# Gas-ballast limit for pumping condensable vapour

## 1. Quantities and premises

A gas-transfer pump encloses vapour from its inlet, compresses it and expels it through an exhaust valve. Ballast air enters the closed chamber during compression.

| Symbol | Meaning |
|---|---|
| $S$ | volume rate at which the pump takes in vapour at the inlet |
| $p$ | inlet pressure of the pure vapour |
| $B$ | volume rate of ballast air, averaged over a cycle |
| $p_0$ | total pressure of the ballast air, vapour included |
| $p_a$ | partial pressure of the same vapour in the ballast air, $p_a<p_0$ |
| $p_e$ | total pressure at which the exhaust valve opens |
| $p_s$ | saturation pressure of the vapour at the pump temperature $T$, $p_s<p_e$ |
| $p_w$ | largest $p$ without condensation |

All pressures are absolute. Both volume rates refer to one temperature $T_r$. A ballast rate $B'$ quoted at air temperature $T_a$ is first converted: equal molar flow at equal pressure gives $B=B'T_r/T_a$.

Premises:

1. Gas and vapour are ideal, and the chamber contents are well mixed.
2. The chamber contents are at the uniform, constant temperature $T$.
3. Operation is periodic. Nothing leaks back, and no gas remains from the previous cycle.
4. All ballast of a cycle enters after the inlet closes and before the exhaust valve opens. None flows back out through the ballast port.
5. Expulsion takes place at constant pressure $p_e$.
6. Vapour condenses when its partial pressure would exceed $p_s$; there is no supersaturation. Equality counts as the limit without condensation.
7. The liquid has no volume, and the pump oil takes up no vapour.
8. During intake the vapour pressure in the chamber never exceeds its value at closure of the inlet.

## 2. Amounts per cycle

Let the pump make $f$ cycles per unit time. In each cycle it receives $n_w$ moles of vapour from the inlet and $n_b$ moles of ballast, of which $n_{bv}$ are vapour. The ideal-gas law at $T_r$ gives

$$
f n_w R T_r = S p,\qquad f n_b R T_r = B p_0 .
$$

In the ballast, the mole fraction of vapour equals its share of the pressure, $n_{bv}/n_b=p_a/p_0$. Hence

$$
f n_{bv} R T_r = B p_a .
$$

The common factor $fRT_r$ cancels from every ratio of amounts. This is where the single reference temperature is used.

## 3. Where condensation is decided

Suppose first that nothing condenses. At a moment when the closed chamber has volume $V$ and holds $n_v$ moles of vapour, the vapour's partial pressure is

$$
p_v=\frac{n_v R T}{V}.
$$

During intake $p_v$ does not exceed its value at closure, by premise 8. During compression $V$ falls. Meanwhile $n_v$ stays constant or rises, because ballast may bring vapour in and none leaves. So $p_v$ never falls between closure of the inlet and opening of the exhaust valve. During expulsion, composition, temperature and total pressure are constant, so $p_v$ is constant too.

The largest partial pressure of the cycle is therefore the one at valve opening. The whole cycle is free of condensation if and only if

$$
p_{v,e}\le p_s .
$$

## 4. Vapour pressure at the exhaust

At valve opening the chamber holds $n_w+n_{bv}$ moles of vapour in a total of $n_w+n_b$ moles. The vapour fraction is

$$
y=\frac{n_w+n_{bv}}{n_w+n_b}
=\frac{Sp+Bp_a}{Sp+Bp_0}.
$$

The total pressure is $p_e$, so Dalton's law gives

$$
p_{v,e}=y\,p_e=p_e\,\frac{Sp+Bp_a}{Sp+Bp_0}.
$$

Without ballast, $B=0$ and $p>0$ give $y=1$ and $p_{v,e}=p_e>p_s$. Pure vapour then condenses at any inlet pressure. Air lowers $y$, and with it the vapour pressure reached at the exhaust.

## 5. The limit

Insert $p_{v,e}$ into the condition $p_{v,e}\le p_s$ and multiply by the positive denominator:

$$
p_e(Sp+Bp_a)\le p_s(Sp+Bp_0).
$$

Collect the terms in $p$:

$$
Sp\,(p_e-p_s)\le B\,(p_0p_s-p_ap_e).
$$

Since $S>0$ and $p_e-p_s>0$, division keeps the direction of the inequality:

$$
\boxed{\,p\le p_w=\frac{B}{S}\,\frac{p_0p_s-p_ap_e}{p_e-p_s}\,}
$$

**Check by substitution.** With $p=p_w$,

$$
Sp_w+Bp_a=\frac{B\,p_s(p_0-p_a)}{p_e-p_s},\qquad
Sp_w+Bp_0=\frac{B\,p_e(p_0-p_a)}{p_e-p_s}.
$$

Their ratio is $p_s/p_e$, so $p_{v,e}=p_s$, as required.

**When a positive limit exists.** The numerator must be positive:

$$
\frac{p_a}{p_0}<\frac{p_s}{p_e}.
$$

If the inequality is reversed, $p_w<0$. The ballast air then condenses some of its own vapour on compression to $p_e$, even with no vapour at the inlet.

## 6. Consequences for a cold pump

**Humid ballast at pump temperature.** Let the ballast air be at the pump temperature and have relative humidity $\varphi$, so that $p_a=\varphi p_s$. Then

$$
p_w=\frac{B}{S}\,p_s\,\frac{p_0-\varphi p_e}{p_e-p_s}.
$$

A positive limit requires $\varphi<p_0/p_e$. When $p_e>p_0$, sufficiently humid air therefore fails as ballast in a pump at air temperature, although it is not saturated before it enters.

**Warming.** Hold $S$, $B$, $p_0$, $p_a$ and $p_e$ fixed. The quotient rule gives

$$
\frac{\partial p_w}{\partial p_s}
=\frac{B}{S}\,\frac{p_0(p_e-p_s)+(p_0p_s-p_ap_e)}{(p_e-p_s)^2}
=\frac{B}{S}\,\frac{p_e(p_0-p_a)}{(p_e-p_s)^2}>0 .
$$

For an ideal vapour over a liquid of neglected volume, the Clausius–Clapeyron equation reads $dp_s/dT=Lp_s/(RT^2)$, with molar latent heat $L>0$. So $p_s$ rises with $T$, and $p_w$ rises with it while $p_s<p_e$. During warm-up under these fixed conditions, the limit is lowest at the start.

**Ballast needed.** For a given inlet pressure $p$ and a positive numerator $p_0p_s-p_ap_e$, solving the inequality of section 5 for $B$ gives

$$
B\ge B_{\min}=\frac{Sp\,(p_e-p_s)}{p_0p_s-p_ap_e}.
$$

**Condensate above the limit.** Let $p>p_w$, with $p\le p_s$ so that the intake itself stays dry. At valve opening the gas is saturated, since an uncondensed mixture would have $p_{v,e}>p_s$. Liquid formed earlier in the stroke does not shrink in amount: the gas can hold $p_sV/(RT)$ moles of vapour, which falls with $V$, while the total amount of vapour substance does not fall.

Let $n_l$ moles condense per cycle, and set $Q_l=fn_lRT_r$. Removing this amount from the gas must leave the vapour fraction $p_s/p_e$:

$$
\frac{Sp+Bp_a-Q_l}{Sp+Bp_0-Q_l}=\frac{p_s}{p_e}.
$$

Cross-multiplication gives

$$
Q_l(p_e-p_s)=Sp(p_e-p_s)-B(p_0p_s-p_ap_e),
$$

and hence

$$
Q_l=S\,(p-p_w).
$$

The liquid formed matches the whole inlet flow above the limit. With molecular mass $m$, the mass condensed per unit time is

$$
\dot m_l=\frac{m\,S\,(p-p_w)}{k_BT_r}.
$$

## 7. Illustration: water vapour and a cold pump

The pump has just started and is still at room temperature. Inlet vapour, ballast air and pump share this temperature, so $T_r=T$. The vapour is a model of water with an assumed saturation pressure; the results are those of the model.

| Quantity | Value |
|---|---|
| temperature $T=T_r$ | 293 K |
| $S$ | 0.01 m³/s |
| $B$ | 0.001 m³/s |
| $p_0$ | 100000 Pa |
| $p_e$ | 110000 Pa |
| $p_s$ (assumed) | 2500 Pa |
| relative humidity $\varphi$ of the ballast air | 0.5 |
| molecular mass $m$ | 18 amu |

**Ballast air.** Its vapour pressure is $p_a=\varphi p_s=$ 1250 Pa. The ratio $p_a/p_0=$ 0.0125 is below $p_s/p_e=$ 0.0227, so a positive limit exists.

**Limit.** The boxed formula gives

$p_w=$ 105 Pa.

The corresponding mass flow of vapour, $mSp_w/(k_BT)$, is 7.73 × 10⁻⁶ kg/s.

**Check of the stroke.** Let the chamber fill completely to the inlet pressure, so that $S=fV_0$ with $V_0$ the volume at closure. The total pressure reaches $p_e$ at volume $V_1$, where

$$
\frac{V_1}{V_0}=\frac{p_w+(B/S)p_0}{p_e}.
$$

This ratio is 0.0919. It is below 1, so the valve opens after real compression, consistent with premise 4.

**Overload at start-up.** Now let the inlet pressure be 500 Pa, which is above $p_w$ and below $p_s$. Water condenses in the pump at the rate

$\dot m_l=$ 2.92 × 10⁻⁵ kg/s.

If pump temperature and inlet pressure stay constant for 600 s, the condensate amounts to 0.0175 kg.

To prevent this at the same temperature and the same $S$, the ballast rate must be at least $B_{\min}=$ 0.00478 m³/s, which is 4.78 times the rate in the table. Alternatively, the inlet pressure must be held at or below $p_w$ while the pump is cold.

The saturation pressure $p_s$, which rises as the pump warms, is varied in the plot of the limit $p_w$, for the ballast rate of the table and for twice that rate; $p_a$ stays at 1250 Pa, and $S$, $p_0$ and $p_e$ keep their values from the table. Both curves start from zero at $p_s=p_ap_e/p_0$ and rise with $p_s$. With the ballast rate of the table, the limit reaches the overload inlet pressure of 500 Pa only well above the cold pump's $p_s$, and with the doubled rate it does so at a lower $p_s$.

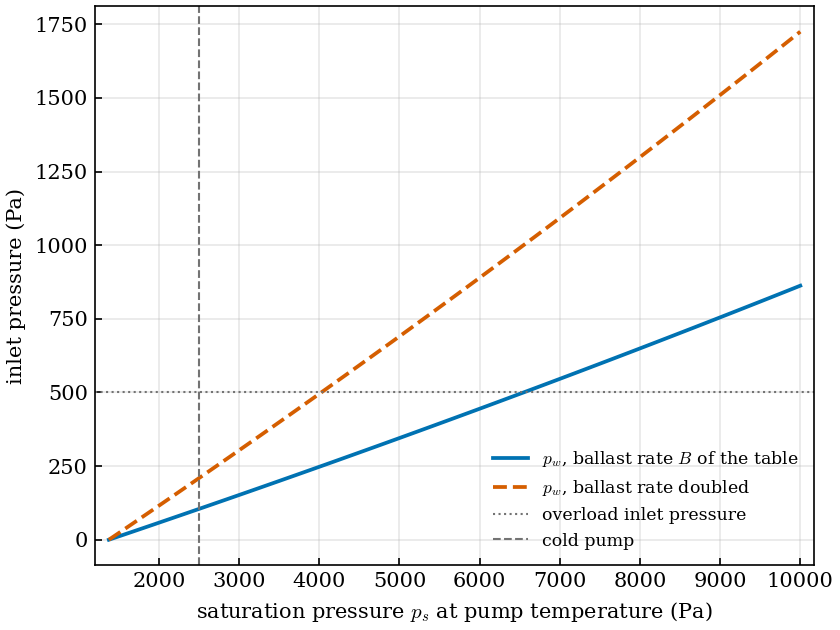

